# Appendix: Capillary levelling of a molten film

Surface tension raises the pressure under the crests of a ripple on a molten film and lowers it under the troughs, and the resulting flow flattens the film. This appendix derives the rate of that levelling from the Navier–Stokes equations in the viscous lubrication limit. It then derives the leading corrections for finite amplitude, finite wavelength and inertia, and evaluates the results for a model of a laser-melted silicon film.

## A.1 Premises and conventions

The liquid occupies $0<z<H(x,t)$ above a substrate at $z=0$. Its mean thickness is $h$, and $\zeta=H-h$ is the displacement of its surface. A ripple has wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and amplitude $a$, measured from the mean surface to a crest. The flow lies in the $xz$ plane, with velocity $(u,w)$ and pressure $p$. Subscripts $x$, $z$ and $t$ denote partial derivatives, and $\langle\cdots\rangle$ denotes an average over one wavelength. A decay rate $\Gamma$ refers to the amplitude, so that $a\propto e^{-\Gamma t}$.

The premises are the following.

1. The liquid is incompressible and Newtonian, with constant density $\rho$ and constant dynamic viscosity $\eta$. It is molten through its whole thickness, and no mass is gained or lost by melting, freezing or evaporation.
2. The substrate is flat, rigid and impermeable, and the liquid does not slip on it.
3. The surface tension $\gamma$ is uniform and constant. The gas above the film exerts no shear stress and has a uniform pressure, which is taken as the zero of $p$.
4. Surface tension is the sole driving force: the model contains no gravity and no disjoining pressure.
5. The ripple is long compared with the thickness: $K\equiv kh\ll1$.
6. The flow is dominated by viscosity: $\mathcal R\equiv\rho\gamma h^5k^4/(3\eta^2)\ll1$. Section A.3 shows that this number measures inertia.
7. The ripple is shallow: $a\ll h$.

Premises 1–4 define the physical system. Premises 5 and 6 define the viscous lubrication limit, and premise 7 permits linearisation.

## A.2 Equations of motion and boundary conditions

By premises 1 and 4 the liquid obeys the continuity equation and the Navier–Stokes equations without a body force:

$$
\begin{aligned}
u_x+w_z&=0,\\
\rho\,(u_t+uu_x+wu_z)&=-p_x+\eta\,(u_{xx}+u_{zz}),\\
\rho\,(w_t+uw_x+ww_z)&=-p_z+\eta\,(w_{xx}+w_{zz}).
\end{aligned}
\tag{A1}
$$

Premise 2 gives $u=w=0$ at $z=0$. Since no mass crosses the free surface, the surface moves with the liquid:

$$
H_t+uH_x=w\qquad\text{at } z=H. \tag{A2}
$$

The outward unit normal of the surface is $(-H_x,1)/\sqrt{1+H_x^2}$, and its unit tangent is $(1,H_x)/\sqrt{1+H_x^2}$. The Newtonian stress tensor has the diagonal components $-p+2\eta u_x$ and $-p+2\eta w_z$ and the off-diagonal component $\eta(u_z+w_x)$. By premise 3 the tangential traction on the surface vanishes. Projecting the stress on the normal and the tangent gives

$$
(1-H_x^2)(u_z+w_x)+2H_x(w_z-u_x)=0\qquad\text{at } z=H. \tag{A3}
$$

The normal traction balances the product of surface tension and curvature, according to the Young–Laplace law:

$$
p-2\eta\,\frac{w_z-H_x(u_z+w_x)+H_x^2u_x}{1+H_x^2}
=-\frac{\gamma H_{xx}}{(1+H_x^2)^{3/2}}\qquad\text{at } z=H. \tag{A4}
$$

Under a crest $H_{xx}<0$, so the capillary pressure there is positive.

## A.3 The viscous lubrication limit

To order the terms, measure $x$ in units of $1/k$, and $z$ and $H$ in units of $h$. The right side of Eq. (A4) then sets the pressure scale $\gamma hk^2$. The scale $U$ of the horizontal velocity follows from balancing the pressure gradient, $\gamma hk^3$, against the viscous force per volume, $\eta U/h^2$:

$$
U=\frac{\gamma h^3k^3}{\eta}=\frac{\gamma}{\eta}K^3 .
$$

Continuity requires the scale $KU$ for $w$, and Eq. (A2) then gives the time scale $1/(kU)$. The ratio of the inertial force $\rho kU^2$ to the viscous force $\eta U/h^2$ is

$$
\frac{\rho kUh^2}{\eta}=\frac{\rho\gamma h^5k^4}{\eta^2}=3\mathcal R .
$$

With every variable expressed in these units, the momentum equations become

$$
\begin{aligned}
3\mathcal R\,(u_t+uu_x+wu_z)&=-p_x+u_{zz}+K^2u_{xx},\\
3\mathcal RK^2\,(w_t+uw_x+ww_z)&=-p_z+K^2w_{zz}+K^4w_{xx}.
\end{aligned}
\tag{A5}
$$

The continuity equation and Eq. (A2) keep their form. The surface slope carries one factor $K$, so the two stress conditions become

$$
u_z=O(K^2),\qquad p=-H_{xx}+O(K^2)\qquad\text{at } z=H. \tag{A6}
$$

The scaled problem contains two parameters, $K^2$ and $\mathcal R$. They are independent, because $\mathcal R/K^4=\rho\gamma h/(3\eta^2)$ depends on the liquid and on its thickness. Premises 5 and 6 are therefore separate conditions.

Now let $K^2\to0$ and $\mathcal R\to0$, and restore the dimensions. The second of Eqs. (A5) reduces to $p_z=0$, so the pressure at every depth equals its value at the surface. What remains is

$$
p=-\gamma H_{xx},\qquad \eta u_{zz}=p_x,\qquad u\big|_{z=0}=0,\qquad u_z\big|_{z=H}=0. \tag{A7}
$$

## A.4 The thin-film equation

Since $p_x$ does not depend on $z$, the momentum equation in (A7) can be integrated directly. One integration, with zero shear at the surface, gives $\eta u_z=p_x(z-H)$. A second, with no slip at the substrate, gives the half-parabolic profile

$$
u=\frac{p_x}{2\eta}\,(z^2-2zH). \tag{A8}
$$

The volume flux per unit width is

$$
J=\int_0^H u\,dz=\frac{p_x}{2\eta}\left(\frac{H^3}{3}-H^3\right)
=-\frac{H^3}{3\eta}\,p_x=\frac{\gamma H^3}{3\eta}\,H_{xxx}. \tag{A9}
$$

To relate the flux to the motion of the surface, differentiate its definition by the Leibniz rule. Then use $u_x=-w_z$ together with $w=0$ at the substrate:

$$
J_x=u\big|_{z=H}\,H_x+\int_0^H u_x\,dz=\left(uH_x-w\right)_{z=H}.
$$

By Eq. (A2) the right side equals $-H_t$. Hence $H_t+J_x=0$, and inserting Eq. (A9) gives the thin-film equation

$$
H_t=-\frac{\gamma}{3\eta}\,\bigl(H^3H_{xxx}\bigr)_x . \tag{A10}
$$

Premise 7 has not been used so far, so Eq. (A10) also governs thickness variations comparable with $h$. Its right side is a derivative in $x$, so the mean thickness of a periodic profile is conserved.

## A.5 Decay of a small ripple

Put $H=h+\zeta$. The factor $H_{xxx}=\zeta_{xxx}$ is already of first order in the displacement. Under premise 7, $H^3$ may therefore be replaced by $h^3$:

$$
\zeta_t=-\frac{\gamma h^3}{3\eta}\,\zeta_{xxxx}. \tag{A11}
$$

For $\zeta=a(t)\cos kx$ one has $\zeta_{xxxx}=k^4\zeta$. The ripple keeps its shape, and its amplitude decays from the initial value $a_0$ as

$$
\boxed{\;a(t)=a_0\,e^{-\Gamma_0t},\qquad \Gamma_0=\frac{\gamma h^3k^4}{3\eta}\;} \tag{A12}
$$

This is the levelling rate under premises 1–7. Two powers of $k$ come from the curvature, one from the pressure gradient and one from the divergence of the flux. Two powers of $h$ come from the velocity in Eq. (A8), and the third from the integration over depth.

Premise 6 can now be written $\mathcal R=\Gamma_0\,\rho h^2/\eta\ll1$. It requires the time $\rho h^2/\eta$ for momentum to diffuse across the film to be short compared with the levelling time $1/\Gamma_0$.

**Energy balance.** The rate also follows from the loss of surface energy. To second order in $a$, the excess surface energy per unit substrate area is

$$
E=\gamma\left\langle\sqrt{1+\zeta_x^2}-1\right\rangle=\frac{\gamma k^2a^2}{4}.
$$

By the scaling of Section A.3, every other velocity gradient is smaller than $u_z$ by at least a factor $K$. With $u_z=p_x(z-h)/\eta$ and $p=\gamma k^2a\cos kx$, the viscous dissipation per unit area is then

$$
D=\left\langle\int_0^h\eta u_z^2\,dz\right\rangle=\frac{h^3}{3\eta}\left\langle p_x^2\right\rangle=\frac{\gamma^2h^3k^6a^2}{6\eta}=2\Gamma_0E .
$$

Without inertia the flow stores no kinetic energy, so $dE/dt=-D$. The energy decays at the rate $2\Gamma_0$, and since $E\propto a^2$ the amplitude decays at the rate $\Gamma_0$, in agreement with Eq. (A12).

**Melt of finite duration.** Equation (A11) is linear, so the Fourier components of a profile decay independently, provided that each satisfies premises 5 and 6 and their sum remains small compared with $h$. If the film stays molten for a time $t_m$, the component of wavelength $\lambda$ is reduced by the factor

$$
\frac{a(t_m)}{a_0}=\exp\left[-\left(\frac{\lambda_c}{\lambda}\right)^4\right],\qquad
\lambda_c=2\pi\left(\frac{\gamma h^3t_m}{3\eta}\right)^{1/4}. \tag{A13}
$$

The melt thus acts as a low-pass filter on the surface profile. Components shorter than $\lambda_c$ are reduced by more than a factor $e$, and longer ones by less. Doubling $\lambda_c$ requires a melt that lasts 16 times as long.

## A.6 Correction for finite amplitude

The first effect of relaxing premise 7 follows from Eq. (A10) with $H^3\simeq h^3+3h^2\zeta$. The product of $\cos kx$ and $\sin kx$ in the flux generates a second harmonic. Write therefore $\zeta=a\cos kx+b\cos2kx$, with $b$ of order $a^2/h$. Through second order in $a$,

$$
J=\frac{\Gamma_0}{k}\left[a\sin kx+\left(8b+\frac{3a^2}{2h}\right)\sin2kx\right].
$$

Inserting this in $\zeta_t=-J_x$ and separating the harmonics gives

$$
\frac{da}{dt}=-\Gamma_0a,\qquad \frac{db}{dt}=-\Gamma_0\left(16b+\frac{3a^2}{h}\right).
$$

The fundamental obeys Eq. (A12) unchanged at this order. For an initially sinusoidal ripple, $b(0)=0$, and the second equation has the solution

$$
b(t)=-\frac{3a_0^2}{14h}\left(e^{-2\Gamma_0t}-e^{-16\Gamma_0t}\right). \tag{A14}
$$

The bracket lies between 0 and 1, so at this order the amplitude of the second harmonic stays below $3a_0^2/(14h)$.

## A.7 Corrections for finite wavelength and inertia

To find the error made in premises 5 and 6, keep premise 7, assume also a small slope, $ka\ll1$, and linearise Eqs. (A1)–(A4) about the flat film at rest, with $K$ and $\mathcal R$ arbitrary. The convective terms drop out, and the surface conditions, now applied at $z=h$, become

$$
\zeta_t=w,\qquad u_z+w_x=0,\qquad p-2\eta w_z=-\gamma\zeta_{xx}.
$$

Seek a mode $\zeta=a_0e^{-\Gamma t}\cos kx$. With $Z=z/h$, and with primes denoting $d/dZ$, the velocity field

$$
w=-\Gamma a_0\,W(Z)\,e^{-\Gamma t}\cos kx,\qquad
u=\frac{\Gamma a_0}{K}\,W'(Z)\,e^{-\Gamma t}\sin kx
$$

satisfies continuity for any function $W$. Introduce the abbreviations

$$
S=\frac{\rho h^2\Gamma}{\eta}=\mathcal R\,\frac{\Gamma}{\Gamma_0},\qquad Q^2=K^2-S,\qquad M=K^2+Q^2 .
$$

The horizontal momentum equation fixes the pressure:

$$
p=-\frac{\eta\Gamma a_0}{hK^2}\left(W'''-Q^2W'\right)e^{-\Gamma t}\cos kx .
$$

Substituting this pressure in the vertical momentum equation gives

$$
W''''-MW''+K^2Q^2W=0. \tag{A15}
$$

Impermeability, no slip, the kinematic condition and zero shear give, in that order,

$$
W(0)=0,\qquad W'(0)=0,\qquad W(1)=1,\qquad W''(1)+K^2W(1)=0. \tag{A16}
$$

The remaining condition, that on the normal stress, determines the rate:

$$
\frac{\Gamma_0}{\Gamma}=-\frac13\left[W'''(1)-(M+K^2)\,W'(1)\right]. \tag{A17}
$$

**Expansion.** Count $K^2$ and $S$ as small quantities of first order. Then $M$ is of first order and $K^2Q^2$ of second order. At zeroth order $W''''=0$, and the conditions (A16) select

$$
W_0=\tfrac12\left(3Z^2-Z^3\right).
$$

Since $W_0'''=-3$, Eq. (A17) returns $\Gamma=\Gamma_0$.

The first-order part obeys $W_1''''=MW_0''=3M(1-Z)$, with $W_1(0)=W_1'(0)=W_1(1)=0$ and $W_1''(1)=-K^2$. Four integrations give

$$
W_1=M\left(\frac{Z^4}{8}-\frac{Z^5}{40}\right)+\left(\frac{M}{10}+\frac{K^2}{4}\right)Z^2-\left(\frac{M}{5}+\frac{K^2}{4}\right)Z^3 .
$$

Hence $W_1'''(1)=\frac{3}{10}M-\frac{3}{2}K^2$. With $W_0'(1)=3/2$ and $M={2}K^2-S$, Eq. (A17) becomes, to first order,

$$
\frac{\Gamma_0}{\Gamma}=1+K^2+\frac25M=1+\frac95K^2-\frac25S .
$$

At this order $S$ may be replaced by $\mathcal R$, and inversion gives

$$
\frac{\Gamma}{\Gamma_0}=1-\frac95K^2+\frac25\mathcal R+O\!\left(K^4,\,K^2\mathcal R,\,\mathcal R^2\right). \tag{A18}
$$

To first order, finite depth relative to the wavelength slows the decay of this mode, and inertia speeds it up.

**Solution without expansion.** The functions

$$
f_1=\cosh KZ-\cosh QZ,\qquad f_2=\frac{\sinh KZ}{K}-\frac{\sinh QZ}{Q}
$$

solve Eq. (A15) and satisfy both conditions at the substrate. Their shear terms $T_j=f_j''(1)+K^2f_j(1)$ are

$$
T_1={2}K^2\cosh K-M\cosh Q,\qquad T_2={2}K\sinh K-\frac{M}{Q}\sinh Q .
$$

The combination $V=T_2f_1-T_1f_2$ is therefore free of shear at the surface, and $W=V/V(1)$. Multiplying out gives $V(1)=-SA$ and $V'''(1)-(M+K^2)V'(1)=-B$, where

$$
\begin{aligned}
A&=\frac{\sinh K\cosh Q}{K}-\frac{\cosh K\sinh Q}{Q},\\
B&=(M^2+{4}K^4)\cosh K\cosh Q-\frac{K}{Q}\,(M^2+{4}K^2Q^2)\sinh K\sinh Q-{4}K^2M .
\end{aligned}
$$

Since $\Gamma_0/\Gamma=\mathcal R/S$, Eq. (A17) turns into the dispersion relation

$$
B+3\mathcal RA=0. \tag{A19}
$$

Both $A$ and $B$ are even in $Q$, so they are real for either sign of $Q^2$. The root $S=0$ is discarded, because $f_1$ and $f_2$ vanish identically there. For given $K$ and $\mathcal R$, Eq. (A19) is an equation for $\Gamma/\Gamma_0$, and Eq. (A18) is the expansion of the root that tends to 1 in the lubrication limit.

## A.8 Numerical illustration

Consider a model of a liquid silicon film of thickness $h$ = 50 nm on a rigid substrate. The model liquid has an assumed surface tension $\gamma$ = 0.8 N/m, an assumed viscosity $\eta$ = 0.0008 Pa s and an assumed density $\rho$ = 2500 kg/m³. The results that follow are those of this model. The film stays molten for $t_m$ = 100 ns and carries a single ripple of initial amplitude $a_0$ = 2 nm.

The momentum diffusion time is $\rho h^2/\eta$ = 7.81 ns. The relative amplitude is $a_0/h$ = 0.040, for which Eq. (A14) bounds the second harmonic by 0.017 nm, provided that this harmonic, of wavenumber $2k$, itself satisfies premises 5 and 6. The table lists the results for the fundamental at three choices of wavelength.

| Quantity | $\lambda$ = 1 µm | $\lambda$ = 2 µm | $\lambda$ = 4 µm |
|---|---|---|---|
| $K=kh$ | 0.314 | 0.157 | 0.0785 |
| $\mathcal R$ | 0.507 | 0.0317 | 0.00198 |
| Levelling time $1/\Gamma_0$ in ns, Eq. (A12) | 15.4 | 246 | 3940 |
| Remaining fraction $e^{-\Gamma_0t_m}$, Eq. (A13) | 0.0015 | 0.666 | 0.975 |
| $\Gamma/\Gamma_0$ to first order, Eq. (A18) | 1.025 | 0.968 | 0.990 |
| $\Gamma/\Gamma_0$ from the root of Eq. (A19) | 1.038 | 0.969 | 0.990 |

For the two longer ripples, the rate from Eq. (A19) lies below the lubrication rate by 3.1 % and 1.0 %, respectively. For the shortest ripple it lies above it by 3.8 %. This last difference is small because two larger terms partly cancel: in Eq. (A18) the finite-wavelength term subtracts 0.18 and the inertial term adds 0.20. With $\mathcal R$ = 0.51, premise 6 is not well satisfied at that wavelength, and the rate of the mode is to be taken from Eq. (A19).

The ratio $\Gamma/\Gamma_0$ is plotted against wavelength for the model film of thickness 50 nm, from the root of Eq. (A19) and from Eq. (A18), whose two corrections are also shown separately. At long wavelengths the finite-wavelength term is the larger, and the rate approaches the lubrication value from below. The two terms cancel at $\lambda$ = 1.1 µm; for shorter ripples inertia prevails, and the root of Eq. (A19) rises increasingly above the first-order result.

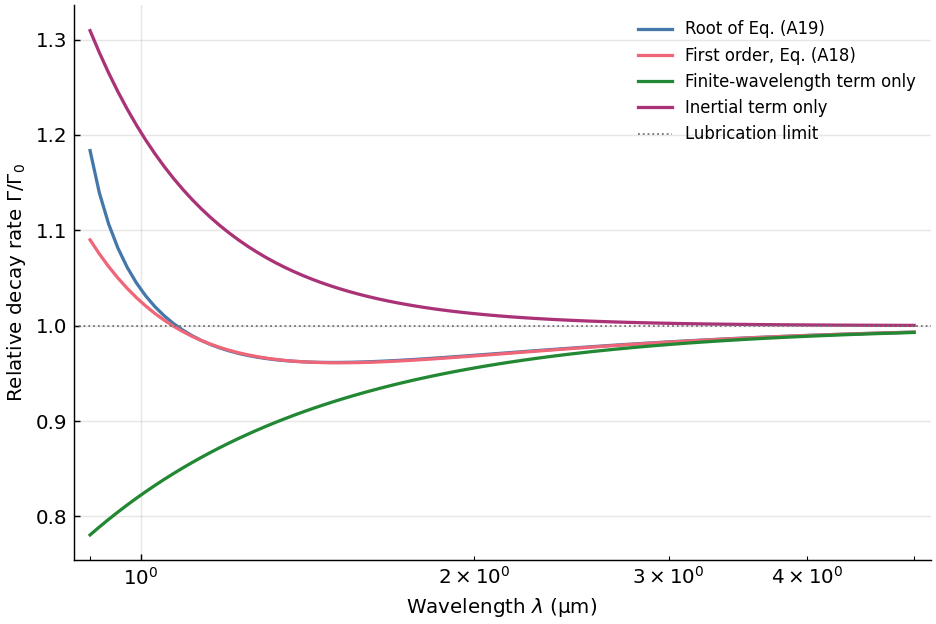

Equation (A13) places the cut-off of the model film at $\lambda_c$ = 1.60 µm. The ripple of wavelength 2 µm is longer than this, and its amplitude falls from 2 nm to 1.3 nm during the melt. Its levelling rate is $\Gamma_0$ = 4.06 × 10⁶ s⁻¹, so reducing it to a tenth of its initial amplitude requires the film to stay molten for $(\ln10)/\Gamma_0$ = 570 ns.